# Electric-dipole spin resonance from linear spin–orbit coupling

## Premises

**Student:** An electric field couples to the charge of the electron, and that coupling contains no spin operator. How can an oscillating gate voltage turn the spin in a quantum dot?

**Lecturer:** Through the spin–orbit term, which ties the spin to the motion. We shall derive the rate of this electric-dipole spin resonance (EDSR) for a model dot at a metal–oxide–semiconductor (MOS) interface. Four premises fix the Hamiltonian.

1. One electron of charge $-e$, with $e>0$, and effective mass $m$ moves in the plane $z=0$ and occupies a single valley state. The confinement is harmonic and separable in $x$ and $y$, with angular frequency $\omega_0$ along $x$.
2. The spin–orbit coupling is $\alpha p\,\sigma_y$. Here $p=p_x$, the constant $\alpha>0$ is a velocity, and the $\sigma_i$ are Pauli matrices, so the spin is $\hbar\boldsymbol\sigma/2$. We call $y$ the spin–orbit axis.
3. A uniform static field $B$ points along $x$, perpendicular to that axis. The factor $g>0$ is isotropic and independent of position, and the Zeeman energy is $\Delta=g\mu_BB$.
4. The drive is a uniform electric field $E_0\cos\omega t$ along $x$, with no magnetic part.

**Student:** A magnetic field also acts on the orbit. Where is the vector potential?

**Lecturer:** Choose $\mathbf A=(0,-Bz,0)$. Its curl is $B$ along $x$, and it vanishes in the plane where the electron moves. The motion along $y$ then couples to nothing and separates, which leaves

$$H=\frac{p^2}{2m}+\frac12m\omega_0^2x^2+\alpha p\,\sigma_y+\frac{\Delta}{2}\sigma_x+eE_0x\cos\omega t. \tag{1}$$

This Hamiltonian contains three lengths: the size of the dot, the spin–orbit length, and the distance by which a static field $E_0$ shifts the potential minimum. They are

$$a=\sqrt{\frac{\hbar}{m\omega_0}},\qquad \ell_{so}=\frac{\hbar}{m\alpha},\qquad x_0=\frac{eE_0}{m\omega_0^2}. \tag{2}$$

The fifth premise is that three ratios are small:

$$\eta=\frac{a}{\ell_{so}}\ll1,\qquad \epsilon=\frac{x_0}{\ell_{so}}\ll1,\qquad r=\frac{\Delta}{\hbar\omega_0}\ll1. \tag{3}$$

The drive is tuned near the spin resonance, $\hbar\omega\approx\Delta$, so the last condition also makes it slow compared with the orbital motion. We keep the dependence on $r$ until the end, to see what that condition removes.

**Student:** And what do you call the Rabi frequency? The amplitude and the probability oscillate at frequencies that differ by a factor of 2.

**Lecturer:** We define $f_R$ through the probability. On resonance the spin-flip probability is to be written as $\sin^2(\pi f_Rt)$, so a flip takes the time $1/(2f_R)$. The states $|\pm\rangle$ are the eigenstates of $\sigma_x$ with eigenvalues $\pm1$, with components $(1,\pm1)/\sqrt2$ in the basis of $\sigma_z$. With these phases,

$$\sigma_z|\pm\rangle=|\mp\rangle,\qquad \sigma_y|\pm\rangle=\mp i\,|\mp\rangle. \tag{4}$$

The product of the oscillator state $n$ and a spin state is written $|n,\pm\rangle$.

## Removing the spin–orbit term

**Lecturer:** Since $\sigma_y^2=1$, we can complete the square:

$$\frac{p^2}{2m}+\alpha p\,\sigma_y=\frac{(p+m\alpha\sigma_y)^2}{2m}-\frac{m\alpha^2}{2}.$$

The spin shifts the momentum, and a phase linear in $x$ undoes such a shift. Write the state as $\psi=U\psi_1$ with

$$U=\exp\left(-\frac{ix\sigma_y}{\ell_{so}}\right). \tag{5}$$

From $p=-i\hbar\,\partial_x$ we get $U^\dagger pU=p-\hbar\sigma_y/\ell_{so}=p-m\alpha\sigma_y$. The square therefore becomes $p^2/2m$. The confinement and the drive are functions of $x$, so they commute with $U$. The constant $-m\alpha^2/2$ gives an overall phase and is dropped.

**Student:** Then you have transformed away the very coupling that was supposed to turn the spin.

**Lecturer:** One term remains to be transformed, and it does not commute with $U$. Put $\theta=x/\ell_{so}$. Because $\sigma_x$ anticommutes with $\sigma_y$, moving $e^{-i\theta\sigma_y}$ to the left through $\sigma_x$ reverses the sign of its exponent:

$$U^\dagger\sigma_xU=e^{2i\theta\sigma_y}\sigma_x=\sigma_x\cos2\theta+\sigma_z\sin2\theta. \tag{6}$$

The second equality uses $e^{2i\theta\sigma_y}=\cos2\theta+i\sigma_y\sin2\theta$ and $\sigma_y\sigma_x=-i\sigma_z$. The Hamiltonian for $\psi_1$ is thus

$$H_1=\frac{p^2}{2m}+\frac12m\omega_0^2x^2+eE_0x\cos\omega t+\frac{\Delta}{2}\left(\sigma_x\cos\frac{2x}{\ell_{so}}+\sigma_z\sin\frac{2x}{\ell_{so}}\right). \tag{7}$$

No expansion has been made. In this frame the electron sees a Zeeman field of fixed magnitude whose direction turns about $y$ by the angle $2x/\ell_{so}$. Every spin operator in (7) is multiplied by $\Delta$.

## Following the moving dot

**Student:** I suppose you now replace $x$ by the position of the potential minimum. But $x$ is an operator, and the electron may lag behind the minimum.

**Lecturer:** A second unitary transformation takes care of both objections. Let $X(t)$ and $P(t)$ be real functions, still to be chosen, and write $\psi_1=D\psi_2$ with

$$D=e^{iPx/\hbar}\,e^{-iXp/\hbar}.$$

This operator displaces position and momentum: $D^\dagger xD=x+X$ and $D^\dagger pD=p+P$. It depends on time, so the new Hamiltonian is $H_2=D^\dagger H_1D-i\hbar D^\dagger\dot D$. Differentiating the two exponentials gives

$$-i\hbar D^\dagger\dot D=\dot P\,(x+X)-\dot X\,p.$$

Now collect the spin-independent terms of $H_2$ that are linear in the operators:

$$p\left(\frac Pm-\dot X\right)+x\left(\dot P+m\omega_0^2X+eE_0\cos\omega t\right).$$

Both brackets vanish if $P=m\dot X$ and $X$ obeys the classical equation of the driven oscillator,

$$m\ddot X+m\omega_0^2X=-eE_0\cos\omega t.$$

We choose the solution that oscillates at the drive frequency:

$$X(t)=-x_\omega\cos\omega t,\qquad x_\omega=\frac{x_0}{1-\omega^2/\omega_0^2}. \tag{8}$$

The potential minimum lies at $-x_0\cos\omega t$. For $\omega<\omega_0$ the function $X$ is in phase with it, and for $\omega\ll\omega_0$ the amplitude $x_\omega$ tends to $x_0$.

Terms that contain no operator again give an overall phase. Dropping them leaves

$$H_2=\frac{p^2}{2m}+\frac12m\omega_0^2x^2+\frac{\Delta}{2}\left[\sigma_x\cos\frac{2(x+X)}{\ell_{so}}+\sigma_z\sin\frac{2(x+X)}{\ell_{so}}\right]. \tag{9}$$

As initial condition we take the electron in the lowest orbital level of this frame. In the laboratory that is a packet whose centre follows $X(t)$, with no free oscillation at $\omega_0$.

**Student:** Did that step need the displacement to be smaller than the dot?

**Lecturer:** No. A displaced parabola keeps its curvature, so (9) holds for any ratio $x_0/a$. The displacement is compared with $\ell_{so}$, in the next step.

## Reduction to two levels

**Lecturer:** In the lowest levels $x$ is of order $a$, and $|X|\le x_\omega$. By (3) the arguments of the sine and cosine are small. Through second order in $1/\ell_{so}$, the spin-dependent part of (9) is

$$\frac{\Delta}{2}\sigma_x+\frac{\Delta X}{\ell_{so}}\sigma_z+\frac{\Delta x}{\ell_{so}}\sigma_z-\frac{\Delta\,(x+X)^2}{\ell_{so}^2}\sigma_x. \tag{10}$$

The second term oscillates at $\omega$ and is transverse to the static field. It is the term that drives the spin.

**Student:** The third term has the same form, with $x$ in place of $X$. If the dot is wider than the displacement, it is the larger of the two. You cannot just discard it.

**Lecturer:** Then let us compute what it does. With the ladder operator $b$, we have $x=a(b+b^\dagger)/\sqrt2$, so $\langle0|x|0\rangle=0$ and $\langle1|x|0\rangle=a/\sqrt2$. The third term therefore has no matrix element within the lowest doublet. By (4) it connects $|0,\pm\rangle$ to $|1,\mp\rangle$, with matrix element $\Delta\eta/\sqrt2$, across the energy gap $\hbar\omega_0\mp\Delta$. It is static, so first-order perturbation theory gives a fixed admixture of magnitude

$$\frac{\eta\,r}{\sqrt2\,(1\mp r)},$$

which is small by (3). The driving term does not change $n$, so it cannot connect the admixed $n=1$ part of one state to the $n=0$ part of the other. The admixture thus changes the driving matrix element by a relative amount of second order in $\eta$.

**Student:** It still shifts the levels, and a resonance is sensitive to a shift.

**Lecturer:** It does, and the $x^2$ part of the last term in (10) contributes at the same order. With $\langle0|x^2|0\rangle=a^2/2$, the two shifts of $|0,\pm\rangle$ add up to

$$\mp\frac{\Delta\eta^2}{2}-\frac{\Delta^2\eta^2}{2(\hbar\omega_0\mp\Delta)}.$$

Subtract the shift of the lower level from that of the upper one. The splitting of the doublet becomes

$$\hbar\omega_q=\Delta\left[1-\eta^2-\frac{\eta^2r^2}{1-r^2}\right]=\Delta\left[1-\frac{\eta^2}{1-r^2}\right], \tag{11}$$

and resonance means $\omega=\omega_q$.

Two pieces of (10) are left. The piece proportional to $xX$ has no matrix element within the doublet. The piece proportional to $X^2$ changes the splitting by at most $2\Delta x_\omega^2/\ell_{so}^2$, which is the amplitude of the driving term times the small factor $2x_\omega/\ell_{so}$. To leading order we therefore have

$$H_{\rm eff}=\frac{\hbar\omega_q}{2}\sigma_x-\hbar\Omega\cos(\omega t)\,\sigma_z,\qquad \hbar\Omega=\frac{\Delta\,x_\omega}{\ell_{so}}. \tag{12}$$

## The Rabi frequency

**Lecturer:** Pass to the frame that rotates about the static field, by writing the spin state as $R\chi$ with $R=e^{-i\omega t\sigma_x/2}$. The time derivative of $R$ adds $-\hbar\omega\sigma_x/2$ to the Hamiltonian. The argument that led to (6) gives $R^\dagger\sigma_zR=\sigma_z\cos\omega t+\sigma_y\sin\omega t$. Multiply this by $\cos\omega t$, use the double-angle formulas, and define the detuning $\delta=\omega_q-\omega$:

$$H_{\rm rot}=\frac{\hbar\delta}{2}\sigma_x-\frac{\hbar\Omega}{2}\sigma_z-\frac{\hbar\Omega}{2}\left(\sigma_z\cos2\omega t+\sigma_y\sin2\omega t\right). \tag{13}$$

**Student:** The oscillating terms are as strong as the constant one next to them. Is dropping them a sixth premise?

**Lecturer:** It follows from the fifth. What enters the evolution at first order is the time integral of each coefficient divided by $\hbar$. For the constant term this grows as $\Omega t/2$. For each oscillating term it stays below or at $\Omega/(2\omega)$. Near resonance, (12) gives $\Omega/\omega\approx x_\omega/\ell_{so}\approx\epsilon\ll1$, which is the condition for the rotating-wave approximation.

The remaining Hamiltonian is $\tfrac{\hbar}{2}(\delta\sigma_x-\Omega\sigma_z)$. Its square is $(\hbar W/2)^2$ with $W=\sqrt{\Omega^2+\delta^2}$, so the evolution operator is

$$\cos\frac{Wt}{2}-i\,\frac{\delta\sigma_x-\Omega\sigma_z}{W}\,\sin\frac{Wt}{2}.$$

By (4), its matrix element from $|-\rangle$ to $|+\rangle$ comes from the $\sigma_z$ part. The flip probability is

$$P_{\rm flip}(t)=\frac{\Omega^2}{\Omega^2+\delta^2}\,\sin^2\frac{Wt}{2}. \tag{14}$$

At $\delta=0$ this is $\sin^2(\Omega t/2)$, so $f_R=\Omega/2\pi$. On resonance $\omega/\omega_0=r$, up to the second-order shift (11). Inserting (8) into (12) then gives, to first order in $\alpha$,

$$f_R=\frac{\Delta\,x_0}{h\,\ell_{so}}\,\frac{1}{1-r^2}. \tag{15}$$

For the slow drive, $r\ll1$, the last factor tends to 1:

$$\boxed{\,f_R=\frac{g\mu_BB}{h}\,\frac{x_0}{\ell_{so}}\,},\qquad x_0=\frac{eE_0}{m\omega_0^2},\qquad \ell_{so}=\frac{\hbar}{m\alpha}. \tag{16}$$

The Rabi frequency is the Larmor frequency $g\mu_BB/h$ times the displacement in units of the spin–orbit length. Its range of validity is that of premises 1 to 4 and the inequalities (3).

**Student:** After three transformations, is $P_{\rm flip}$ still the probability of anything in the laboratory?

**Lecturer:** Yes. The operator $U$ does not depend on time, so it maps the two lowest levels of the undriven problem (7) onto the two lowest levels of the undriven dot. The operator $D$ carries these states along with the packet. The operator $R$ multiplies $|\pm\rangle$ by phases and leaves their populations unchanged. So (14) is the probability of finding the electron in the upper level of the doublet that moves with the dot.

## Why the rate vanishes with the field

**Student:** I distrust the factor $B$. The packet has momentum $m\dot X$, so the spin–orbit term acts on it like $\alpha m\dot X\sigma_y=\hbar\dot X\sigma_y/\ell_{so}$. That expression contains no magnetic field. The spin should turn at $B=0$ too.

**Lecturer:** It turns, and then it turns back. Set $\Delta=0$ in (9). No spin operator is left, so $|0,+\rangle$ is a stationary state of $H_2$, to all orders in $\alpha$ and $E_0$.

To find its spin in the laboratory, use (6) together with $U^\dagger\sigma_zU=\sigma_z\cos2\theta-\sigma_x\sin2\theta$, which follows in the same way. The ground state has the density $e^{-x^2/a^2}/(a\sqrt\pi)$, and the Gaussian integral gives $\langle0|e^{2ix/\ell_{so}}|0\rangle=e^{-\eta^2}$. Hence

$$\langle\sigma_x\rangle=e^{-\eta^2}\cos\frac{2X}{\ell_{so}},\qquad \langle\sigma_y\rangle=0,\qquad \langle\sigma_z\rangle=-e^{-\eta^2}\sin\frac{2X}{\ell_{so}}. \tag{17}$$

The spin rocks about $y$ through the angle $2X/\ell_{so}$, which is the time integral of the precession rate $2\dot X/\ell_{so}$ that your term produces. That angle is fixed by the present position of the packet. After each period the packet is back where it started, and so is the spin.

**Student:** Then what does the magnetic field change?

**Lecturer:** On resonance it makes the spin precess by half a turn about $x$ during each half period of the drive. The small rotation made on the return trip then adds to the one made on the outward trip instead of undoing it. Your term even gives the right rate. Its amplitude is $\hbar\omega x_\omega/\ell_{so}$, and with $\hbar\omega=\Delta$ this equals $\hbar\Omega$ in (12). Each period advances the Rabi angle by $2\pi\Omega/\omega\approx2\pi\epsilon$, whatever the field, and the number of periods per second is proportional to $B$.

**Student:** I would still like to see that factor appear without any change of frame.

**Lecturer:** Then treat $\alpha p\sigma_y$ as a perturbation of the undriven Hamiltonian (1). From $p=i\hbar(b^\dagger-b)/(\sqrt2\,a)$ we have $\langle1|p|0\rangle=i\hbar/(\sqrt2\,a)$. With (4), the two lowest states are, to first order in $\alpha$,

$$|\psi_\pm\rangle=|0,\pm\rangle\mp\frac{\hbar\alpha}{\sqrt2\,a}\,\frac{|1,\mp\rangle}{\hbar\omega_0\mp\Delta}.$$

To first order in $E_0$, the drive connects them through the matrix element $d=\langle\psi_-|x|\psi_+\rangle$. Each of the two admixtures contributes one term:

$$d=\frac{\hbar\alpha}{2}\left[\frac{1}{\hbar\omega_0+\Delta}-\frac{1}{\hbar\omega_0-\Delta}\right]=-\frac{\hbar\alpha\,\Delta}{(\hbar\omega_0)^2-\Delta^2}. \tag{18}$$

At $B=0$ the two terms cancel. The Zeeman energy makes the denominators unequal, and the remainder starts linearly in $\Delta$. Using (2),

$$eE_0\,d=-\frac{\Delta\,x_0}{\ell_{so}}\,\frac{1}{1-r^2}.$$

This is the coefficient $-\hbar\Omega$ of (12) on resonance, including its sign and its dependence on $r$.

**Student:** And if the field is not perpendicular to the spin–orbit axis?

**Lecturer:** Turn it within the plane, so that it makes an angle $\varphi$ with $y$. The vector potential can again be chosen to vanish at $z=0$, and the Zeeman term becomes $\tfrac{\Delta}{2}(\sigma_x\sin\varphi+\sigma_y\cos\varphi)$. The $\sigma_y$ part commutes with $U$, and the $\sigma_x$ part transforms by (6). The driving term is therefore $(\Delta X/\ell_{so})\,\sigma_z\sin\varphi$, still transverse to the static field. The rate (16) is multiplied by $|\sin\varphi|$: it is largest for the perpendicular field and zero for the parallel one.

## A model MOS dot

**Student:** With weak interface coupling, $\ell_{so}$ is long. How fast is the rotation then?

**Lecturer:** Take a model dot with these assumed parameters: an effective mass of 0.2 times the free-electron mass, $g$ = 2, an orbital spacing $\hbar\omega_0$ = 2 meV, and an interface coupling $\alpha$ = 50 m/s. The results belong to this model and are not measured properties of a silicon interface. Apply a field $B$ = 0.5 T and a drive of amplitude $E_0$ = 100 V/cm. Equations (2) and (3) give:

| Quantity | Value |
|---|---|
| Dot size $a$ | 13.8 nm |
| Spin–orbit length $\ell_{so}$ | 11.6 μm |
| Displacement $x_0$ | 0.952 nm |
| Zeeman energy $\Delta$ | 0.0579 meV |
| Larmor frequency $\Delta/h$ | 14.0 GHz |
| $\eta=a/\ell_{so}$ | 0.00119 |
| $\epsilon=x_0/\ell_{so}$ | 8.23 × 10⁻⁵ |
| $r=\Delta/\hbar\omega_0$ | 0.0289 |

All three ratios are below 1/20, in keeping with the fifth premise. Equation (16) gives $f_R$ = 1.1516 MHz.

**Student:** How much do the corrections that we derived change this?

**Lecturer:** Keeping the factor $1/(1-r^2)$ of (15) raises the rate by 0.084 percent, to 1.1525 MHz. To check this without expanding in $\alpha$, diagonalise the undriven Hamiltonian (1) in the basis of the five lowest oscillator levels and both spin states. The matrix element of $x$ between its two lowest eigenstates gives $eE_0|d|/h$ = 1.1525 MHz.

By (11), the resonance lies 19.9 kHz below the Larmor frequency. If the drive were set to $\Delta/h$ regardless, the peak flip probability in (14) would be 0.9997.

On resonance the model dot thus flips its spin in $1/(2f_R)$ = 434 ns. At fixed $E_0$, with the drive kept on resonance, its Rabi frequency follows a straight line through the origin with slope 2.30 MHz/T, and it vanishes as $B\to0$.

The Rabi frequency $f_R$ of the model dot is plotted against $B$, with $E_0$ = 100 V/cm and $\hbar\omega_0$ = 2 meV held fixed and the drive kept on resonance. At our field of 0.5 T the straight line (16) cannot be told apart from (15), which keeps the factor $1/(1-r^2)$. As the Zeeman energy grows toward the orbital spacing, the drive is no longer slow and (15) bends upward: at $r=1/2$, reached at 8.64 T, it lies above the line by a factor of 4/3.

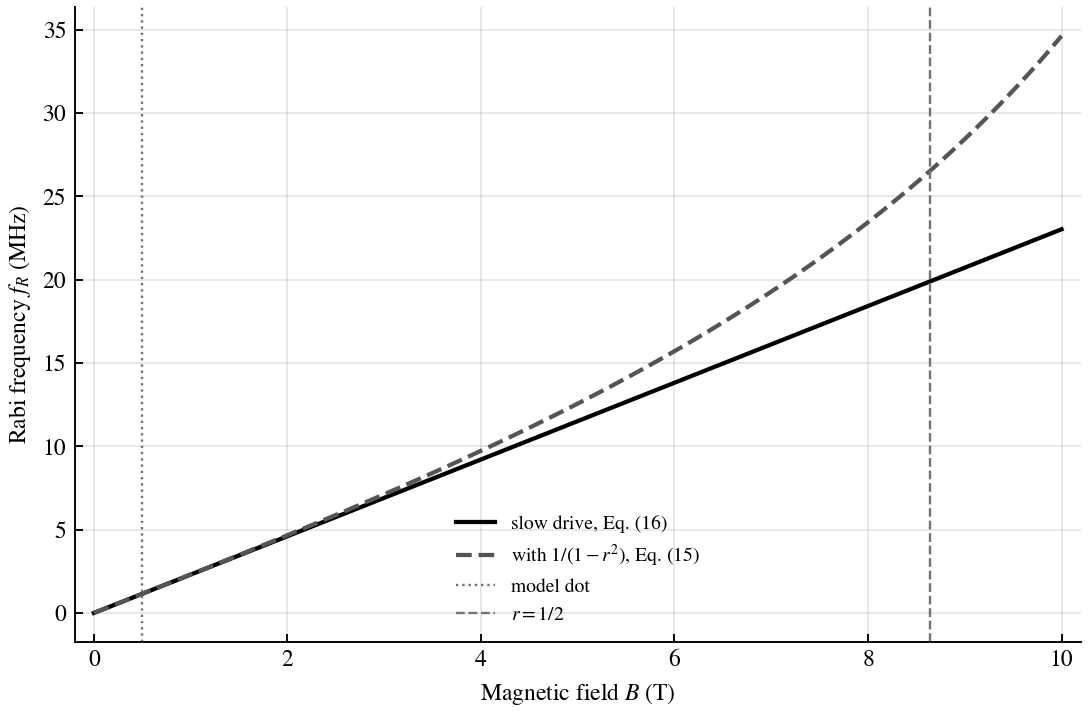

